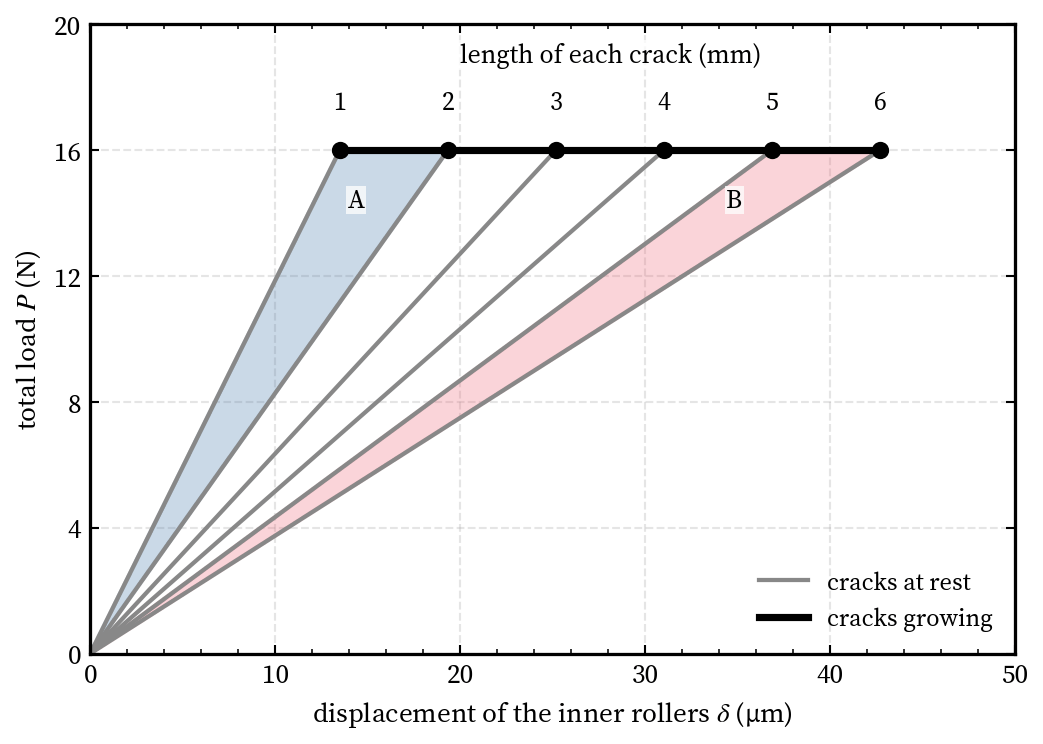

Two silicon strips, bonded face to face, are bent in four-point bending. The lower strip is notched at midspan, and from the notch two equal cracks run outwards along the interface. The lines are calculated from linear beam theory, with the load for growth set at 16 N.

**Claim.** Let the cracks grow at constant total load $P$ while the inner rollers move by $\Delta\delta$. The energy spent on the cracks is then $\tfrac12P\,\Delta\delta$, which is the area of the triangle between the grey lines before and after growth.

**Proof.** Take the specimen around a closed trip, using triangle A.

1. *Load it with 1 mm cracks.* The state climbs the steepest grey line. The work done by the rollers is the area between that line and the displacement axis.
2. *Let the cracks grow to 2 mm.* The state moves right along the black line. The rollers do further work $P\,\Delta\delta$, the area of the rectangle that reaches from this black segment down to the axis.
3. *Unload.* The cracks stay at 2 mm, so the state returns along the second grey line. The area below that line is the work given back.

At the end the load is zero and the elastic strips are straight again, so they store nothing. The work put in but not returned must have gone into the cracks. On the graph it is the area enclosed by the trip: triangle A. Its top edge has length $\Delta\delta$ and its height is $P$, so its area is $\tfrac12P\,\Delta\delta$. ∎

This also shows where the other half of the work in step 2 went. It was stored in the specimen, which had become more compliant, and it came back during unloading. The cracks can therefore be fed while the stored energy *rises*, because the rollers pay for both.

**From area to energy per crack area.** Let each crack have width $b$ and advance by $\Delta a$. The two cracks together open an area $2b\,\Delta a$, so the energy spent per unit area is

$$G=\frac{\tfrac12P\,\Delta\delta}{2b\,\Delta a}=\frac{P\,\Delta\delta}{4b\,\Delta a}.$$

**First test: does crack length matter?** Between the inner rollers the bending moment is uniform. Each millimetre of advance thus turns the same length of bonded beam into cracked beam under the same moment, and $G$ should not depend on where the tips are.

In the figure, this requires A and B to have equal areas, although B is a long, slanted sliver. Mark the top edge of A on a strip of paper and carry it over to B. Then do the same along the horizontal grid line at 8 N. At each height, compare the widths of the two coloured regions. Triangles that match in width at every height have the same area, however far one of them leans.

**Second test: is the amount right?** Bending theory gives $G$ without any roller displacement. Behind the tip, the uncut strip alone carries the moment and stores 5.34 J per square metre of beam. Ahead of it, the bonded pair is eight times as stiff and stores only 0.67 J/m² under the same moment. The difference predicts

$$G=5.34-0.67=4.67\ \mathrm{J/m^2}.$$

Now use the whole fan, from 1 mm to 6 mm. With $b=5$ mm and $\Delta a=5$ mm, the two cracks open 50 mm². Read the displacements at the two ends of the black line and subtract them. If the difference is $\Delta\delta=x$ µm, the enclosed energy is $\tfrac12\cdot16\,x=8x$ µJ, and since 1 µJ/mm² equals 1 J/m²,

$$G=\frac{8x}{50}\ \mathrm{J/m^2}=0.16\,x\ \mathrm{J/m^2}.$$

Put in your $x$. A reading error of half a micrometre shifts the result by only 0.08 J/m², so your value should land close to the prediction.

Since the grey lines come from the same beam theory, agreement confirms the energy accounting; it does not measure the toughness of a real interface. In a test, the height of the black line would be the measured quantity.